\section*{The donors of a diamond body, read from its inversion threshold}

\textbf{Lecturer.} The table lists the flat-band voltages $V_{FB}$ and inversion thresholds $V_T$ of two p-channel gate stacks on one model body of compensated, phosphorus-doped diamond. The oxide thicknesses are $t_1=50$ nm and $t_2=200$ nm. The readings were made for this exercise and are rounded to steps of $w=10$ mV. Find the net donor density, the donor depth and the compensation, with their errors.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $V_{FB}(t_1)$ (V) & $V_T(t_1)$ (V) & $V_{FB}(t_2)$ (V) & $V_T(t_2)$ (V)\\
\hline
$300$ & $2.16$ & $-2.87$ & $1.56$ & $-4.63$\\
$400$ & $2.15$ & $-2.78$ & $1.55$ & $-4.52$\\
$500$ & $2.14$ & $-2.69$ & $1.54$ & $-4.42$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Not before you tell me the model, and what you call threshold.

\textbf{Lecturer.} The body is uniform, thicker than its space-charge layer, and in equilibrium with the grounded source. Electrons and holes obey Boltzmann statistics. There are $N_P$ donors per volume, at a depth $E_d$ below the conduction band edge $E_c$, and $N_A$ acceptors, all charged. The net donor density is $N_D=N_P-N_A$, and $r=N_A/N_D$ measures the compensation. The interface carries a fixed charge $Q_f$ per area and no traps. The oxide is free of charge and has the capacitance $C_{ox}=\varepsilon_{ox}/t$ per area.

We assume the permittivities $\varepsilon_s=5.7\,\varepsilon_0$ for the body and $\varepsilon_{ox}=9\,\varepsilon_0$ for the oxide, a gap $E_g=5.5$ eV and a donor degeneracy $g=2$. Neither $E_g$ nor $E_d$ depends on temperature. The assumed effective densities of states are $N_c=10^{20}\,\mathrm{cm^{-3}}$ and $N_v=2 \times 10^{19}\,\mathrm{cm^{-3}}$ at $300$ K, both scaling as $T^{3/2}$, and $n_i^2=N_cN_v e^{-E_g/kT}$. What we infer belongs to this model. Threshold is defined as the gate voltage at which the hole density at the surface equals $N_D$.

\textbf{Student.} Then the band bending is $2(kT/q)\ln(N_D/n_i)$, with $q$ the elementary charge, and $E_d$ does not enter.

\textbf{Lecturer.} That presupposes one free electron per net donor. At electron density $n$ the ionised fraction of the donors is $1/(1+n/K)$, where $K=(N_c/g)e^{-E_d/kT}$. Let $n_0$ and $p_0=n_i^2/n_0$ be the bulk densities, with $p_0\ll n_0$. Neutrality reads $n_0+N_A=N_P/(1+n_0/K)$, or
\begin{equation}
\frac{n_0(n_0+N_A)}{N_D-n_0}=\frac{N_c}{g}\,e^{-E_d/kT}.
\label{eq:neutral}
\end{equation}
Count upward band bending as positive. A bending $\psi$ at the surface raises the hole density there to $p_0e^{q\psi/kT}$. Setting this equal to $N_D$ gives the threshold bending
\begin{equation}
\psi=\frac{kT}{q}\ln\frac{N_Dn_0}{n_i^2}.
\label{eq:psi}
\end{equation}
Your expression exceeds it by $(kT/q)\ln(N_D/n_0)$.

\textbf{Student.} If few electrons have left their donors, the depletion charge should contain $n_0$ as well, in place of $N_D$.

\textbf{Lecturer.} The bending raises the donor level relative to the Fermi level and empties it. Let $u(x)$ be the upward shift of the bands at depth $x$, in units of $kT$. The charge density is
\begin{equation}
\frac{\rho}{q}=\frac{N_P}{1+(n_0/K)e^{-u}}-N_A-n_0e^{-u}+p_0e^{u}.
\end{equation}
Multiply Poisson's equation, $(\varepsilon_skT/q)\,u''=\rho$, by $u'$ and integrate from the bulk to the surface, where $u=u_s=q\psi/kT$. By Gauss's law the charge per area in the body is $Q=(\varepsilon_skT/q)|u'(0)|$, so
\begin{equation}
\begin{split}
\frac{Q^2}{2\varepsilon_skT}=\int_0^{u_s}\frac{\rho}{q}\,du
={}&N_Du_s+N_P\ln\frac{1+(n_0/K)e^{-u_s}}{1+n_0/K}\\
&-n_0(1-e^{-u_s})+p_0(e^{u_s}-1).
\end{split}
\end{equation}
At threshold $p_0e^{u_s}=N_D$. Take $u_s\gg1$ and drop the terms in $e^{-u_s}$, which include $p_0$. With $f=n_0/N_D$, neutrality gives $1+n_0/K=(1+r)/(r+f)$, and
\begin{equation}
Q^2=2\varepsilon_sqN_D\Bigl(\psi-\delta\,\frac{kT}{q}\Bigr),\qquad
\delta=(1+r)\ln\frac{1+r}{r+f}+f-1.
\label{eq:Q}
\end{equation}
The prefactor is $N_D$. The positive charge $Q$ is balanced by negative charge on the gate, so $V_T=V_{FB}-\psi-Q/C_{ox}$. For $\delta\ll u_s$, which we shall check afterwards,
\begin{equation}
V_T=V_{FB}-\psi-\frac{\sqrt{2\varepsilon_sqN_D\psi}}{C_{ox}}.
\label{eq:VT}
\end{equation}

\textbf{Student.} So $V_T$ contains $\psi$, and $\psi$ contains $n_0$. Why do I need the flat-band columns?

\textbf{Lecturer.} Because $V_{FB}$ contains $n_0$ too. Let $qV_0$ be the gate work function minus the electron affinity of the body. The bulk Fermi level lies $kT\ln(N_c/n_0)$ below $E_c$, so
\begin{equation}
V_{FB}=V_0-\frac{kT}{q}\ln\frac{N_c}{n_0}-\frac{Q_f}{C_{ox}}.
\label{eq:VFB}
\end{equation}
Subtract Eq.~\eqref{eq:psi}:
\begin{equation}
V_{FB}-\psi=V_0-\frac{E_g}{q}+\frac{kT}{q}\ln\frac{N_v}{N_D}-\frac{Q_f}{C_{ox}}.
\end{equation}
Here $n_0$ has cancelled. In $V_T$ it survives under the square root, in a term that scales with thickness just as the unknown $Q_f/C_{ox}$ does. The difference $\Delta=V_{FB}-V_T$, however, is free of both $V_0$ and $Q_f$. It is a straight line in the thickness, $\Delta=\psi+st$, with slope $s=Q/\varepsilon_{ox}$. From its values $\Delta_1$ and $\Delta_2$ at the two thicknesses,
\begin{equation}
\psi=\frac{t_2\Delta_1-t_1\Delta_2}{t_2-t_1},\qquad
s=\frac{\Delta_2-\Delta_1}{t_2-t_1},
\label{eq:line}
\end{equation}
and Eqs.~\eqref{eq:VT} and \eqref{eq:psi} then yield
\begin{equation}
N_D=\frac{\varepsilon_{ox}^2s^2}{2\varepsilon_sq\psi},\qquad
n_0=\frac{n_i^2}{N_D}\,e^{q\psi/kT}.
\label{eq:invert}
\end{equation}

\textbf{Student.} You are putting an extrapolated intercept of several volts into an exponent. I won't believe $n_0$ without an error bar.

\textbf{Lecturer.} Treat thicknesses and temperatures as free of error, and the rounding errors as independent and uniform over an interval $w$. Each reading has variance $w^2/12$, so each $\Delta$ has the standard error $\sigma_\Delta=w/\sqrt6=4.1$ mV. Equation~\eqref{eq:line} gives
\begin{equation}
\sigma_\psi=\sigma_\Delta\frac{\sqrt{t_1^2+t_2^2}}{t_2-t_1}=5.6\ \mathrm{mV}.
\end{equation}

\textbf{Student.} And then I add the contributions of $\psi$ and $s$ in quadrature.

\textbf{Lecturer.} They come from the same readings and are correlated, so go back to the independent errors. To first order, Eq.~\eqref{eq:invert} gives
\begin{equation}
d\ln N_D=\frac{2\,ds}{s}-\frac{d\psi}{\psi},\qquad
d\ln n_0=\frac{q\,d\psi}{kT}-d\ln N_D.
\end{equation}
Up to sign, both have the form
\begin{equation}
B\,d\psi-\frac{2\,ds}{s}
=\frac{(Bt_2+2/s)\,d\Delta_1-(Bt_1+2/s)\,d\Delta_2}{t_2-t_1},
\end{equation}
with $B=1/\psi$ for $\ln N_D$ and $B=1/\psi+q/kT$ for $\ln n_0$. The standard error of either logarithm is therefore
\begin{equation}
\sigma=\frac{\sigma_\Delta}{t_2-t_1}\sqrt{(Bt_2+2/s)^2+(Bt_1+2/s)^2}.
\end{equation}
Each temperature is inverted separately:

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\psi$ (V) & $N_D$ ($\mathrm{cm^{-3}}$) & $\sigma(\ln N_D)$ & $n_0$ ($\mathrm{cm^{-3}}$) & $\sigma(\ln n_0)$\\
\hline
$300$ & $4.643$ & $5.06 \times 10^{15}$ & $0.011$ & $1.6 \times 10^{9}$ & $0.23$\\
$400$ & $4.550$ & $4.98 \times 10^{15}$ & $0.011$ & $1.0 \times 10^{12}$ & $0.17$\\
$500$ & $4.453$ & $5.00 \times 10^{15}$ & $0.011$ & $5.2 \times 10^{13}$ & $0.14$\\
\hline
\end{tabular}
\end{center}

The model requires one $N_D$ for all rows, and each value lies within one standard error of their mean, $N_D=5.02 \times 10^{15}\,\mathrm{cm^{-3}}$. The rows are independent, so the mean is uncertain by $0.65\%$. The relative error of $n_0$ is more than ten times that of $N_D$ in each row, because for $n_0$ the error of $\psi$ is measured against $kT/q$. Even so, incomplete ionisation is resolved: at $300$ K your formula for the bending is too high by $0.39$ V, far beyond $\sigma_\psi$.

\textbf{Student.} But a small $n_0$ could mean a deep donor or heavy compensation. One number cannot tell me both.

\textbf{Lecturer.} Temperature separates them. Define the energy
\begin{equation}
y=kT\ln\frac{N_c}{gn_0}=E_g-q\psi-kT\ln\frac{gN_v}{N_D},
\label{eq:y}
\end{equation}
whose standard error is $kT\,\sigma(\ln n_0)$. In order of rising temperature the rows give $624.6\pm5.9$, $625.2\pm6.0$ and $626.5\pm6.0$ meV. Equation~\eqref{eq:neutral} becomes
\begin{equation}
y=E_d+kT\ln\frac{r+f}{1-f}.
\label{eq:full}
\end{equation}
If $f\ll r$ and $f\ll1$, this is the straight line $y=E_d+kT\ln r$. Use the lowest and highest temperatures, labelled $L$ and $H$, and hold the middle row in reserve:
\begin{equation}
E_d=\frac{T_Hy_L-T_Ly_H}{T_H-T_L},\qquad
\ln r=\frac{y_H-y_L}{k(T_H-T_L)}.
\label{eq:Ed}
\end{equation}
The errors $\sigma_L$ and $\sigma_H$ of $y_L$ and $y_H$ are independent, so
\begin{equation}
\sigma(E_d)=\frac{\sqrt{T_H^2\sigma_L^2+T_L^2\sigma_H^2}}{T_H-T_L},\qquad
\sigma(\ln r)=\frac{\sqrt{\sigma_L^2+\sigma_H^2}}{k(T_H-T_L)},
\end{equation}
and the covariance is
\begin{equation}
\mathrm{cov}(E_d,\ln r)=-\frac{T_H\sigma_L^2+T_L\sigma_H^2}{k(T_H-T_L)^2}.
\end{equation}
We find $E_d=0.622\pm0.017$ eV and $\ln r=0.11\pm0.49$, that is, $r=1.1$ within a factor of $1.6$. The correlation coefficient is $-0.97$. That is what remains of your objection: a deeper donor with less compensation fits almost as well.

\textbf{Student.} You assumed $f\ll r$ and then found an $r$ that obeys it. That is circular. A weakly compensated body might fit the same two rows.

\textbf{Lecturer.} One does. Keep $f$ at its inferred values and eliminate $E_d$ from Eq.~\eqref{eq:full}:
\begin{equation}
y_L-y_H-kT_L\ln\frac{r+f_L}{1-f_L}+kT_H\ln\frac{r+f_H}{1-f_H}=0.
\end{equation}
The derivative of the left side with respect to $r$ is $kT_H/(r+f_H)-kT_L/(r+f_L)$. It vanishes at the single point $r=(T_Lf_H-T_Hf_L)/(T_H-T_L)$, so by Rolle's theorem there are at most two roots, and both exist here. The first is $r=1.06$ with $E_d=0.623$ eV, which differs from the straight-line result by less than a fifth of a standard error in each parameter. The second is $r=5.1 \times 10^{-4}$ with $E_d=0.82$ eV. The error bars describe the neighbourhood of the first root and give no warning of the second.

\textbf{Student.} Then the problem has no unique answer.

\textbf{Lecturer.} With those two temperatures it has none, which is why we kept the middle row. Solve Eq.~\eqref{eq:neutral} at $400$ K for each root, with that row's $N_D$. The first root predicts $y=625$ meV and the second $y=587$ meV. The readings gave $625\pm6$ meV. The first agrees within that error, while the second misses by more than five times as much. The middle row selects the first.

Temperature varies continuously in the figure, which shows $y$ from Eq.~\eqref{eq:neutral} for the $E_d$ and $r$ of each root, with $N_D$ held at the middle row's $4.98 \times 10^{15}\,\mathrm{cm^{-3}}$. Both curves pass through the points at $300$ K and $500$ K. The first is almost straight, since $f\ll r$ throughout, while the second falls, turns upward as $f$ overtakes $r$, and passes far below the point at $400$ K.

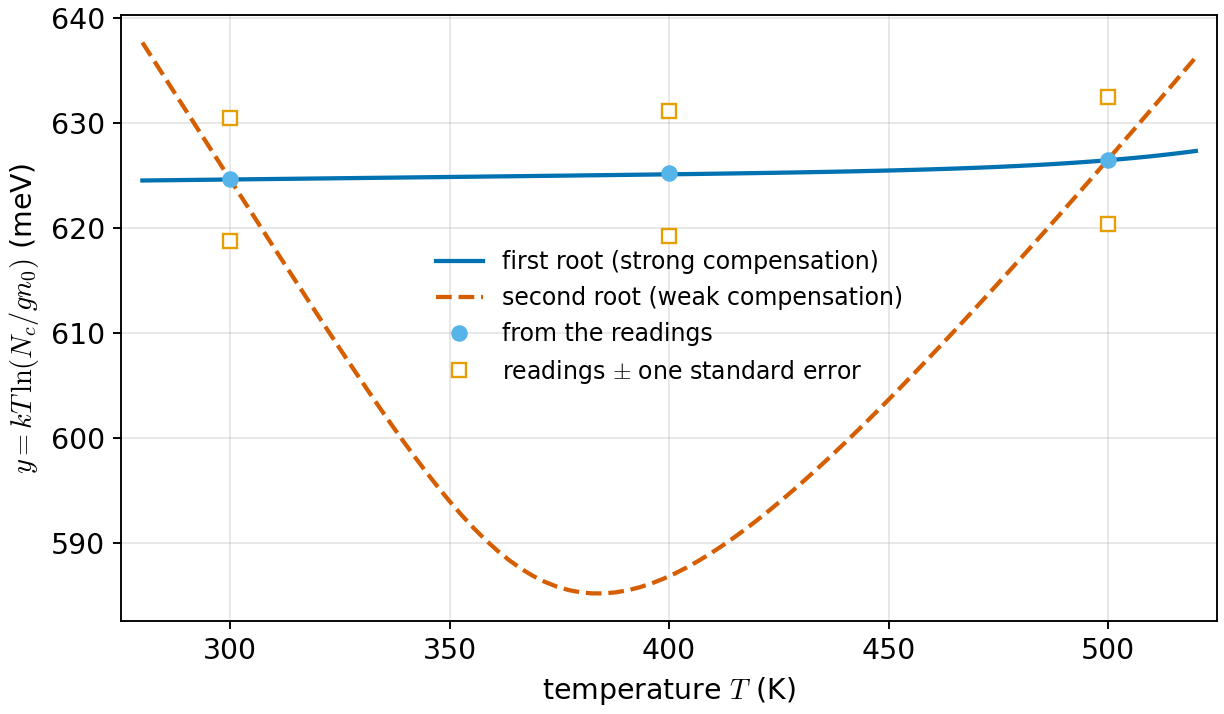

\textbf{Student.} You still owe me the term $\delta$ that you dropped.

\textbf{Lecturer.} The smallest $u_s$ in the table is $103$, so $u_s\gg1$ holds. With the first root, $\delta$ is at most $0.37$ in the three rows. It leaves the inferred $\psi$ unchanged, since $\Delta$ is linear in $t$ whatever the value of $Q$. By Eq.~\eqref{eq:Q} it multiplies the inferred $N_D$ by $1/(1-\delta/u_s)$, an increase of at most $0.35\%$. That is below the standard error of the mean.

\textbf{Student.} And the constants you assumed? The error bars know nothing about them.

\textbf{Lecturer.} Their effect follows from the same formulas. By Eq.~\eqref{eq:invert}, $N_D$ scales as $\varepsilon_{ox}^2/\varepsilon_s$ and involves no band parameter. By Eq.~\eqref{eq:y}, $N_c$ drops out of $y$ and hence out of the straight-line solution. The gap enters $y$ directly. If it is really $E_g+\eta-\gamma kT$, with constants $\eta$ and $\gamma$, Eq.~\eqref{eq:Ed} shifts $E_d$ by $\eta$ and $\ln r$ by $-\gamma$. So the intercept determines $E_g-E_d$, and a gap that falls by $0.042$ meV per kelvin moves $\ln r$ by a full standard error.

\textbf{Student.} What went into the readings, then?

\textbf{Lecturer.} They follow from Eqs.~\eqref{eq:neutral}, \eqref{eq:psi}, \eqref{eq:Q} and \eqref{eq:VFB}, with $\delta$ retained. The assumed values were $N_D=5 \times 10^{15}\,\mathrm{cm^{-3}}$, $E_d=0.6$ eV, $r=2$, $V_0=3$ V and $Q_f/q=2 \times 10^{11}\,\mathrm{cm^{-2}}$. Our mean $N_D$ is high by $0.5$ standard errors. The straight-line $E_d$ is high by $1.3$ standard errors and $\ln r$ is low by $1.2$, in the opposite directions that their negative correlation favours. Inverted row by row, the readings give the mean net donor density with a standard error below one per cent, while one standard error in $\ln r$ changes the compensation by a factor of $1.6$.